\section*{Ammonia over gallium nitride with frozen nitrogen formation}

\textbf{Student:} Ammonia, hydrogen and nitrogen flow over a GaN film at 1300 K. Suppose that no $\mathrm{N_2}$ forms and none is consumed. How can a minimum of the Gibbs energy describe a gas that is still out of equilibrium?

\textbf{Lecturer:} It can if we minimise over the changes that the system is allowed to make. Take a small parcel of gas together with a piece of film. My premises are these: temperature $T$ and pressure $P$ are fixed, the parcel exchanges no matter, the allowed reactions have run to completion, and the frozen ones have not run at all.

Let $n_j$ be the amount of species $j$, where the same formula in two phases counts as two species. Let $a_{ij}$ be the number of atoms of element $i$ in one formula unit of $j$. The accessible states satisfy
\begin{equation}
\sum_j a_{ij}n_j=b_i,\qquad \sum_j c_{kj}n_j=C_k,\qquad n_j\ge 0 .
\label{eq:constraints}
\end{equation}
The first set conserves elements. The second set holds the frozen quantities $C_k$.

\textbf{Student:} What is $c_{kj}$ for frozen nitrogen formation?

\textbf{Lecturer:} There is one row, with $c=1$ for $\mathrm{N_2}$ and $c=0$ for every other species, so $C=n_{\mathrm{N_2}}$. Write a reaction with coefficients $\nu_j$, positive for products and negative for reactants. Per unit extent it changes $C_k$ by
\begin{equation}
r_k=\sum_j c_{kj}\nu_j .
\label{eq:rk}
\end{equation}
A reaction respects the constraints when every $r_k$ is zero. Consider three reactions:
\begin{equation}
\begin{array}{ll}
\mathrm{(X)} & \mathrm{GaN(s)}+\frac32\mathrm{H_2}\to\mathrm{Ga(g)}+\mathrm{NH_3},\\[3pt]
\mathrm{(Y)} & 2\,\mathrm{NH_3}\to\mathrm{N_2}+3\,\mathrm{H_2},\\[3pt]
\mathrm{(Z)} & \mathrm{GaN(s)}\to\mathrm{Ga(g)}+\frac12\mathrm{N_2}.
\end{array}
\label{eq:reactions}
\end{equation}
Their values of $r$ are $0$, $1$ and $\frac12$. Reaction X is allowed; Y and Z are blocked.

\textbf{Student:} I would rather freeze Y in the gas and leave Z open on the film. Why can't I?

\textbf{Lecturer:} Add the equations: Z equals X plus half of Y. Hence Y equals twice the difference Z minus X. If X and Z both run, the parcel can crack ammonia through the film even though the gas-phase route is closed. The constraint $n_{\mathrm{N_2}}=C$ therefore requires that every route to $\mathrm{N_2}$ be blocked, and I take that as a premise.

\textbf{Student:} Fine. Now you will write down Lagrange multipliers. Why should they exist, especially with a pure solid whose contribution to $G$ is merely linear in its amount?

\textbf{Lecturer:} Linear constraints let us prove existence directly. Let $n^*$ be a minimum of $G$ under (\ref{eq:constraints}), and let $S$ be the set of species with $n_j^*>0$. Assume that $G$ is differentiable in these amounts at $n^*$. At fixed $T$ and $P$, the chemical potentials are
\begin{equation}
\mu_j=\left(\frac{\partial G}{\partial n_j}\right)_{T,P}.
\label{eq:mu}
\end{equation}
Stack the rows $a_{ij}$ and $c_{kj}$, restricted to $j\in S$, into one matrix $M$. Choose any vector $v$ on $S$ with $Mv=0$. Since all amounts in $S$ are positive, $n^*+\epsilon v$ is accessible for small $\epsilon$ of either sign. A minimum at $\epsilon=0$ then requires
\begin{equation}
\left.\frac{dG}{d\epsilon}\right|_{0}=\sum_{j\in S}\mu_jv_j=0
\qquad\mbox{for every }v\mbox{ with }Mv=0 .
\label{eq:stationary}
\end{equation}

Put $m_j=\mu_j/RT$, which is a vector of pure numbers. Split it into a part in the row space of $M$ and a part orthogonal to that space:
\begin{equation}
m=M^{\mathsf T}\theta+w,\qquad Mw=0 .
\label{eq:split}
\end{equation}
The vector $w$ is itself a permitted choice of $v$. Inserting it in (\ref{eq:stationary}) gives
\begin{equation}
0=m\cdot w=\theta\cdot(Mw)+w\cdot w=w\cdot w ,
\label{eq:wzero}
\end{equation}
so $w=0$. Name the components of $RT\,\theta$ as $\lambda_i$ for the element rows and $\gamma_k$ for the frozen rows. The result is
\begin{equation}
\mu_j=\sum_i a_{ij}\lambda_i+\sum_k c_{kj}\gamma_k
\qquad\mbox{for every species present.}
\label{eq:potentials}
\end{equation}
The linear contribution of a pure solid causes no difficulty, because the proof uses first derivatives alone.

\textbf{Student:} Are these multipliers unique?

\textbf{Lecturer:} They are unique when the rows of $M$ are linearly independent, since $M^{\mathsf T}\theta=0$ then implies $\theta=0$. Even so, their values depend on how you write the constraints. Nitrogen conservation reads
\begin{equation}
n_{\mathrm{NH_3}}+2n_{\mathrm{N_2}}+n_{\mathrm{GaN}}=b_{\mathrm N}.
\label{eq:nitrogen}
\end{equation}
Fixing $n_{\mathrm{N_2}}$ is therefore equivalent to fixing $C'=n_{\mathrm{NH_3}}+n_{\mathrm{GaN}}$. The new row is $c'_j=a_{\mathrm Nj}-2c_j$. The same chemical potentials follow from
\begin{equation}
\gamma'=-\frac{\gamma}{2},\qquad
\lambda'_{\mathrm N}=\lambda_{\mathrm N}+\frac{\gamma}{2},
\label{eq:gauge}
\end{equation}
because $a_{\mathrm Nj}\lambda'_{\mathrm N}+c'_j\gamma'=a_{\mathrm Nj}\lambda_{\mathrm N}+c_j\gamma$.

\textbf{Student:} So the ``potential of nitrogen'' depends on bookkeeping. What doesn't?

\textbf{Lecturer:} Affinities don't. For a reaction among the species present, define
\begin{equation}
A=-\sum_j\nu_j\mu_j .
\label{eq:affinity}
\end{equation}
With this sign, a small forward extent $d\xi$ changes $G$ by $-A\,d\xi$, so a positive $A$ means that forward reaction lowers $G$. Insert (\ref{eq:potentials}). A balanced reaction has $\sum_j a_{ij}\nu_j=0$ for each element, so the $\lambda_i$ drop out:
\begin{equation}
A=-\sum_k\gamma_k\sum_j c_{kj}\nu_j=-\sum_k\gamma_kr_k .
\label{eq:result}
\end{equation}
For our single frozen row this gives
\begin{equation}
A_{\mathrm X}=0,\qquad A_{\mathrm Y}=-\gamma,\qquad A_{\mathrm Z}=-\frac{\gamma}{2}.
\label{eq:three}
\end{equation}

\textbf{Student:} Then zero affinity proves that a reaction respects the constraints?

\textbf{Lecturer:} No. Equation (\ref{eq:result}) says that $A=0$ exactly when $\sum_k\gamma_kr_k=0$. That happens when all $r_k$ vanish, but it also happens when nonzero terms cancel or when the relevant multipliers are zero. Suppose we freeze the amount of GaN as well and call the second multiplier $\gamma_2$. Reaction Z has $r_1=\frac12$ and $r_2=-1$, hence
\begin{equation}
A_{\mathrm Z}=-\frac{\gamma_1}{2}+\gamma_2 .
\label{eq:cancel}
\end{equation}
This is zero for $\gamma_2=\gamma_1/2$, even if both multipliers are nonzero and Z violates both constraints.

\textbf{Student:} Does $\gamma$ mean anything beyond being a coefficient?

\textbf{Lecturer:} Follow a differentiable family of constrained minima in which the set $S$ stays the same. At fixed $T$ and $P$,
\begin{equation}
dG_{\min}=\sum_{j\in S}\mu_j\,dn_j
=\sum_i\lambda_i\,db_i+\sum_k\gamma_k\,dC_k .
\label{eq:envelope}
\end{equation}
With the element totals held fixed and the constraint rows independent, $\gamma_k$ is the derivative of $G_{\min}$ with respect to $C_k$. A negative $\gamma$ for frozen $\mathrm{N_2}$ means that moving a little nitrogen into $\mathrm{N_2}$, and then letting X readjust, lowers the Gibbs energy.

\textbf{Student:} You restricted (\ref{eq:potentials}) to species that are present. What if liquid gallium could appear?

\textbf{Lecturer:} Let $l$ be an absent pure condensed phase. Suppose it can be formed from the species in $S$ without breaking a constraint. Then there is a vector $v$ with $v_l=1$ and compensating changes on $S$. Now $\epsilon$ can be positive but not negative, so the minimum condition is one-sided:
\begin{equation}
0\le \mu_l+\sum_{j\in S}\mu_jv_j
=\mu_l-\sum_i a_{il}\lambda_i-\sum_k c_{kl}\gamma_k .
\label{eq:absent}
\end{equation}
The last step uses (\ref{eq:potentials}) and the fact that the changes on $S$ cancel the contribution of $l$ to every constraint. For liquid gallium, the condition is $\lambda_{\mathrm{Ga}}\le\mu_{\mathrm{Ga(l)}}$.

\textbf{Student:} These are necessary conditions. How do I know that a solution isn't a maximum or a saddle?

\textbf{Lecturer:} Add the premise that the gas is an ideal mixture and the condensed phases are pure. For the gas,
\begin{equation}
\mu_j=\mu_j^\circ+RT\ln\frac{y_jP}{P^\circ},\qquad y_j=\frac{n_j}{N},
\label{eq:ideal}
\end{equation}
where $N$ is the total amount of gas and $P^\circ$ the standard pressure. Along a line $n_j+tv_j$, the first derivative of the gas contribution to $G$ is $\sum_jv_j\mu_j$. With $V=\sum_jv_j$, the second derivative at $t=0$ is
\begin{equation}
RT\left(\sum_j\frac{v_j^2}{n_j}-\frac{V^2}{N}\right)
=RT\sum_j n_j\left(\frac{v_j}{n_j}-\frac{V}{N}\right)^2\ge0 .
\label{eq:convex}
\end{equation}
The sums here run over gas species. Pure condensed phases contribute linearly, so $G$ is convex and lies on or above its tangent plane. Let $n^*$ satisfy (\ref{eq:constraints}) and (\ref{eq:potentials}), with all gas species present, and let every absent condensed phase satisfy the inequality in (\ref{eq:absent}). For any other accessible state $n$,
\begin{equation}
G(n)-G(n^*)\ge\sum_j\mu_j(n_j-n_j^*)
=\sum_{l\notin S}\left(\mu_l-\sum_i a_{il}\lambda_i-\sum_k c_{kl}\gamma_k\right)n_l\ge0 .
\label{eq:global}
\end{equation}
The equality holds because both states have the same $b_i$ and $C_k$. Thus $n^*$ is a global minimum among the accessible states.

\textbf{Student:} Now give me numbers for the film.

\textbf{Lecturer:} We use a model of GaN under this gas, with 1300 K and $P=P^\circ=100$ kPa. The parcel starts with 1 mol $\mathrm{NH_3}$, 3 mol $\mathrm{H_2}$, 1 mol $\mathrm{N_2}$ and 1 mol GaN. At this temperature and pressure, set the standard potentials of $\mathrm{H_2}$, $\mathrm{N_2}$ and liquid Ga to zero. That is one reference for each element, and changing it shifts the $\lambda_i$ without changing an affinity. The other standard potentials are assumed parameters of the model:
\begin{equation}
\mu^\circ_{\mathrm{NH_3}}=95,\qquad
\mu^\circ_{\mathrm{Ga(g)}}=105,\qquad
\mu^\circ_{\mathrm{GaN}}=20\quad\mathrm{kJ/mol}.
\label{eq:data}
\end{equation}

\textbf{Student:} Five species are present, and there are three elements and one frozen amount. So one reaction is left?

\textbf{Lecturer:} Yes, because the four constraint rows are independent. The remaining reaction is X. Its equilibrium constant follows from
\begin{equation}
\ln K=-\frac{\mu^\circ_{\mathrm{Ga(g)}}+\mu^\circ_{\mathrm{NH_3}}-\mu^\circ_{\mathrm{GaN}}}{RT}=-16.7.
\label{eq:K}
\end{equation}
Let its extent be $\xi=Ku$ mol. In moles, the gas contains $1+Ku$ of $\mathrm{NH_3}$, $3-\frac32Ku$ of $\mathrm{H_2}$, $1$ of $\mathrm{N_2}$ and $Ku$ of Ga, with total $5+\frac12Ku$. At $P=P^\circ$, the condition $A_{\mathrm X}=0$ is $y_{\mathrm{Ga}}y_{\mathrm{NH_3}}=K\,y_{\mathrm{H_2}}^{3/2}$, or
\begin{equation}
\frac{u\,(1+Ku)}{(3-\frac32Ku)^{3/2}\,(5+\frac12Ku)^{1/2}}=1 .
\label{eq:u}
\end{equation}
Its root is $u=11.6$, which gives a gallium partial pressure of 0.0136 Pa. The multipliers follow from (\ref{eq:potentials}), species by species:
\begin{equation}
\begin{array}{ll}
\lambda_{\mathrm H}=\frac12\mu_{\mathrm{H_2}}&=-2.76\ \mathrm{kJ/mol},\\[3pt]
\lambda_{\mathrm{Ga}}=\mu_{\mathrm{Ga(g)}}&=-65.9\ \mathrm{kJ/mol},\\[3pt]
\lambda_{\mathrm N}=\mu_{\mathrm{GaN}}-\lambda_{\mathrm{Ga}}&=85.9\ \mathrm{kJ/mol},\\[3pt]
\gamma=\mu_{\mathrm{N_2}}-2\lambda_{\mathrm N}&=-189\ \mathrm{kJ/mol}.
\end{array}
\label{eq:numbers}
\end{equation}
The fifth equation, $\mu_{\mathrm{NH_3}}=\lambda_{\mathrm N}+3\lambda_{\mathrm H}$, is satisfied because $A_{\mathrm X}=0$. Since $\lambda_{\mathrm{Ga}}$ is below the zero assigned to liquid Ga, no liquid forms in this constrained state.

\textbf{Student:} And the blocked reactions?

\textbf{Lecturer:} Their affinities are
\begin{equation}
A_{\mathrm Y}=189\ \mathrm{kJ/mol},\qquad
A_{\mathrm Z}=94.6\ \mathrm{kJ/mol}.
\label{eq:affnumbers}
\end{equation}
Both are positive: ammonia cracking and loss of nitrogen from the film would each lower $G$ if released.

The gallium potential set by X falls as the initial ratio of ammonia to nitrogen rises, while the potential that would balance Z in the same gas stays above that of liquid gallium; the gap between the two curves is $A_{\mathrm Z}$. They are drawn for 1300 K and 100 kPa, with 3 mol $\mathrm{H_2}$, 1 mol frozen $\mathrm{N_2}$ and 1 mol GaN at the start. Where the lower curve rises above zero, at the smallest ammonia contents, liquid gallium would form even with $\mathrm{N_2}$ frozen.

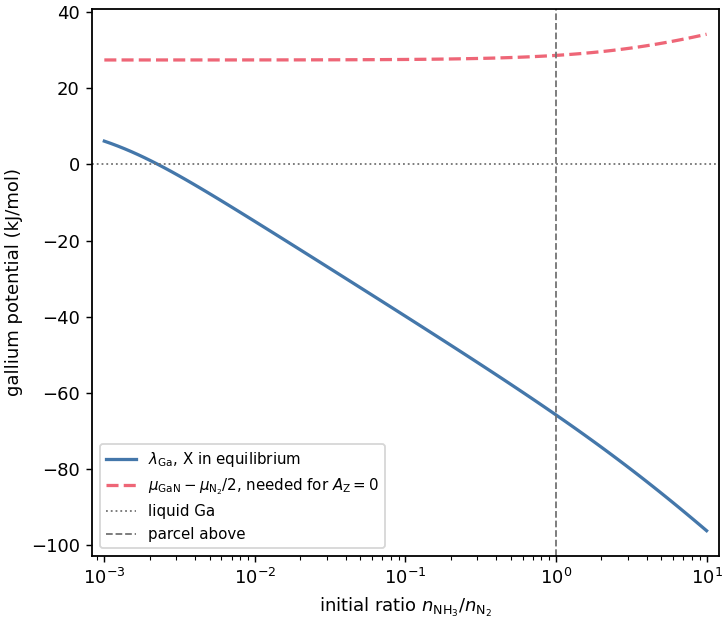

\textbf{Student:} Would the film merely get thinner after release, or could it vanish?

\textbf{Lecturer:} Test an unconstrained equilibrium that still contains GaN. It must contain $\mathrm{N_2}$, because the ideal-gas potential falls without bound as $y_{\mathrm{N_2}}\to0$, so forming a trace by Z would lower $G$. Without the frozen row, $2\lambda_{\mathrm N}=\mu_{\mathrm{N_2}}$, and therefore
\begin{equation}
\lambda_{\mathrm{Ga}}=\mu^\circ_{\mathrm{GaN}}-\frac{RT}{2}\ln y_{\mathrm{N_2}}
\ge\mu^\circ_{\mathrm{GaN}}=20\ \mathrm{kJ/mol}>0 .
\label{eq:released}
\end{equation}
This violates the condition $\lambda_{\mathrm{Ga}}\le0$ for absent liquid Ga, and it equally contradicts $\lambda_{\mathrm{Ga}}=0$ for liquid Ga present. No unconstrained equilibrium of this model at 1300 K and 100 kPa contains the film. With $\mathrm{N_2}$ frozen, the same model keeps the film in equilibrium with ammonia, hydrogen and 0.0136 Pa of gallium vapour.